# Appendix: Long-range coupling and the barrier to hole self-trapping

The barrier $4B^3/(27S^2)$ rests on the assumption that the hole couples to the lattice through a short-range interaction alone. In a polar oxide the hole also polarises the ions at a distance. This appendix locates the assumption in the derivation, adds the omitted polarisation term, and evaluates the change in the barrier for a model of holes in an amorphous SiO$_2$ gate oxide.

## Premises and conventions

Hole energies are counted from the valence band edge and are positive for motion into the band, so the hole has a positive effective mass $m$. The lattice is static and fully relaxed around each hole density (adiabatic energy). The oxide is a homogeneous, isotropic, linear medium, and the hole is far from its interfaces. Electronic polarisation follows the hole and is included in the band energy. The constant $e$ is the elementary charge, and SI units are used.

The hole is described by the Gaussian family

$$\psi(r)=\pi^{-3/4}\sigma^{-3/2}e^{-r^2/(2\sigma^2)},\qquad x=\frac{a}{\sigma},\qquad 0\le x\le 1 ,$$

where $a$ is the smallest width admitted. The extended hole has $x=0$, and the most compact one has $x=1$. All barriers below are barriers along this family.

## Where the assumption enters

The kinetic energy is

$$\frac{\hbar^2}{2m}\int|\nabla\psi|^2\,d^3r=\frac{3\hbar^2}{4m\sigma^2}=Bx^2,\qquad B=\frac{3\hbar^2}{4ma^2}.$$

For the short-range coupling, let the hole energy shift locally by $\Xi\Delta(\mathbf r)$, where $\Delta$ is the dilation and $\Xi$ the deformation potential. The displacement that minimises the energy is irrotational, because a rotational part costs elastic energy without changing $\Delta$. With longitudinal modulus $C$, the lattice and coupling energy is then

$$\int\left(\tfrac12 C\Delta^2+\Xi\Delta\,\psi^2\right)d^3r .$$

Its minimum lies at $\Delta=-\Xi\psi^2/C$ and has the value

$$-\frac{\Xi^2}{2C}\int\psi^4\,d^3r=-Sx^3,\qquad S=\frac{\Xi^2}{2C(2\pi)^{3/2}a^3}.$$

The assumption enters at this point: the dilation at $\mathbf r$ responds to the hole density at the same $\mathbf r$, and no other lattice response is admitted. The adiabatic energy is therefore

$$E_0(x)=Bx^2-Sx^3 .$$

Its derivative $2Bx-3Sx^2$ vanishes at $x=0$ and at $x_b=2B/(3S)$. The second point is a maximum of height

$$W_0=E_0(x_b)=\frac{4B^3}{27S^2}.$$

It lies inside the interval when $S>2B/3$, and the compact state at $x=1$ is then a minimum at the edge of the interval. Since $E_0(1)=B-S$, that state is metastable for $2B/3<S<B$ and stable for $S>B$.

## The omitted term

The hole charge density $e\psi^2$ is the source of a displacement field $D$. While the ions are held in place, the field energy density is $D^2/(2\varepsilon_0\varepsilon_\infty)$. After they relax at fixed $D$, it is $D^2/(2\varepsilon_0\varepsilon_s)$. Here $\varepsilon_\infty$ and $\varepsilon_s$ are the electronic and static relative permittivities. The ionic relaxation thus contributes

$$-\frac{\kappa}{2\varepsilon_0}\int D^2\,d^3r,\qquad \kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0 .$$

For the Gaussian density, Gauss's law gives

$$D(r)=\frac{e}{4\pi r^2}\left[\operatorname{erf}\!\left(\frac r\sigma\right)-\frac{2r}{\sqrt\pi\,\sigma}e^{-r^2/\sigma^2}\right],\qquad \int D^2\,d^3r=\frac{e^2}{4\pi\sigma}\sqrt{\frac2\pi}.$$

The contribution is therefore linear in $x$:

$$-Fx,\qquad F=\frac{\kappa e^2}{8\pi\varepsilon_0a}\sqrt{\frac2\pi}.$$

The three powers follow from scaling. If a fixed shape is compressed to width $\sigma$, its kinetic energy varies as $\sigma^{-2}$, its contact energy as $\sigma^{-3}$, and its Coulomb energy as $\sigma^{-1}$. Another fixed shape changes the coefficients $B$, $S$ and $F$ but leaves the powers unchanged.

## The corrected barrier

With both lattice responses, taken as independent of each other, the energy is

$$E(x)=Bx^2-Sx^3-Fx .$$

The stationary points are

$$x_\pm=\frac{B\pm\sqrt{B^2-3SF}}{3S}.$$

They are real and distinct when

$$u\equiv\frac{3SF}{B^2}<1 .$$

The lower point $x_-$ is a minimum, and the upper point $x_+$ is a maximum. The free state at $x=0$ is thus replaced by a broad polarised state at $x_-$, and the barrier is measured from there. Factorising the derivative gives

$$E'(x)=3S(x-x_-)(x_+-x),$$

and integration from $x_-$ to $x_+$ yields

$$W=\frac S2(x_+-x_-)^3=\frac{4(B^2-3SF)^{3/2}}{27S^2}=W_0(1-u)^{3/2}.$$

Expansion in $F$ gives the first correction:

$$\boxed{W=W_0-\frac{2BF}{3S}+O(F^2)}$$

The correction equals $-Fx_b$, the polarisation energy at the unperturbed barrier top. The displacement of the top does not contribute at this order because $E_0'(x_b)=0$. The displacement of the free state does not contribute either, since its energy is $-F^2/(4B)$ to leading order.

The remainder can be bounded. In the series

$$(1-u)^{3/2}=1-\tfrac32u+\tfrac38u^2+\dots$$

all coefficients from $u^2$ onwards are positive. The remainder after the linear term, divided by $u^2$, therefore increases from $3/8$ at $u=0$ to $1/2$ at $u=1$. Hence

$$\tfrac38u^2W_0\le W-W_0\left(1-\tfrac32u\right)\le\tfrac12u^2W_0 ,\qquad 0\le u\le1 .$$

The first-order formula overstates the reduction of the barrier, by an amount that this inequality limits.

The conditions on the compact state shift as well. For $u<1$ and $F<B$, the maximum lies below $x=1$ when $S>(2B-F)/3$: this inequality gives $E'(1)<0$ and, with $F<B$, also $S>B/3$, so that $x=1$ lies above the midpoint $B/(3S)$ of $x_-$ and $x_+$ and hence above $x_+$. The compact state is stable when $B-S-F<E(x_-)$, which to first order in $F$ reads $S>B-F$. Polarisation therefore lowers the first threshold by $F/3$ and the second by $F$.

## Independence of the cut-off width

Insertion of the microscopic coefficients removes $a$ from the barrier and from its correction:

$$W_0=\frac{2\pi^3\hbar^6C^2}{m^3\Xi^4},\qquad u=\frac{m^2\Xi^2\kappa e^2}{6\pi^3\varepsilon_0C\hbar^4},\qquad -\frac{2BF}{3S}=-\frac{\kappa e^2\hbar^2C}{2\varepsilon_0m\Xi^2}.$$

The width $a$ still decides whether the barrier top lies inside the interval and how deep the compact state is. The relative first correction, $-3u/2$, grows as $m^2$: a heavier hole has a smaller kinetic energy to set against the polarisation energy.

## Size in a model gate oxide

The following parameters are assumed and define a model oxide. The results are properties of this model.

| Assumed parameter | Value |
|---|---|
| Hole mass $m/m_e$ ($m_e$: electron mass) | 0.5 |
| Smallest width $a$ | 0.15 nm |
| Deformation potential $\Xi$ | 15 eV |
| Longitudinal modulus $C$ | 80 GPa |
| Electronic permittivity $\varepsilon_\infty$ | 2 |
| Static permittivity $\varepsilon_s$ | 4 |

They give $B=$ 5.08 eV, $S=$ 4.24 eV and $F=$ 0.957 eV. The ratio $S/B=$ 0.834 lies between $2/3$ and 1, so short-range coupling alone gives a metastable compact state. Its barrier, seen from the free state, is $W_0=$ 1.08 eV.

The first correction is $-$0.765 eV, which is more than half of $W_0$ in magnitude. The first-order barrier is 0.316 eV. The full expression, with $u=$ 0.472, gives $W=$ 0.415 eV, or 38.4 % of the short-range value.

The approach to this result can be followed by multiplying $\kappa$ by a factor $\lambda$ at fixed $B$ and $S$, which multiplies $F$ and $u$ by the same factor.

| $\lambda$ | $\lambda u$ | First-order barrier (eV) | Full barrier (eV) |
|---|---|---|---|
| 0 | 0 | 1.08 | 1.08 |
| 1/8 | 0.0590 | 0.985 | 0.987 |
| 1/4 | 0.118 | 0.890 | 0.896 |
| 1/2 | 0.236 | 0.699 | 0.722 |
| 1 | 0.472 | 0.316 | 0.415 |

The polarisation also changes the order of the two states. Without it, the compact state lies 0.841 eV above the free state. With it, the compact state has the energy −0.116 eV and the broad state the energy −0.0495 eV, both from the band edge. The compact state is now the lower one, so the model passes from metastable to stable self-trapping while a barrier remains. The barrier top moves from $x_b=$ 0.799 to $x_+=$ 0.690, and the broad state sits at $x_-=$ 0.109.

$x=a/\sigma$ runs from 0 to 1 in the figure, which shows the energies $E_0(x)$ and $E(x)$ for a hole mass of 0.5 $m_e$, a smallest width of 0.15 nm and the other model parameters as tabulated. Polarisation turns the free state into a shallow minimum at small $x$ and lowers the barrier top. It also brings the compact end at $x=1$ from above the band edge to below the broad minimum, with a barrier still between the two states.

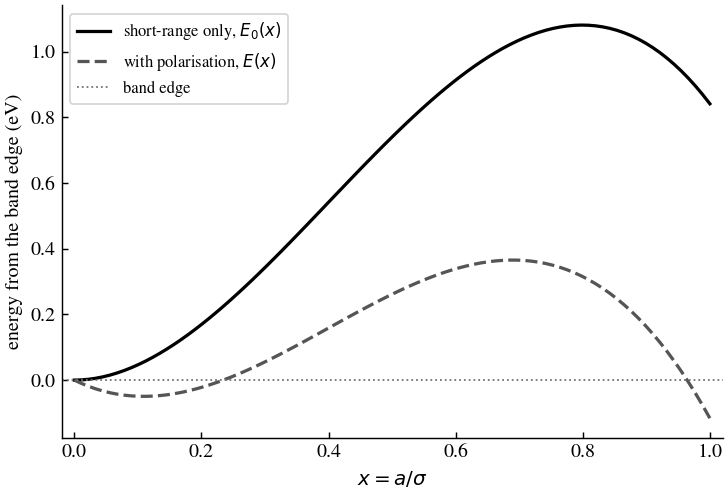

Because $u$ is proportional to $m^2$, the barrier of the model vanishes at $u=1$, that is, at a hole mass of 0.728 $m_e$ with the other parameters held fixed. At and above this mass, $E(x)$ has no barrier between $x=0$ and $x=1$. The short-range formula still assigns a positive $W_0$ there, so in this range the assumption of purely short-range coupling changes the qualitative answer as well as the height.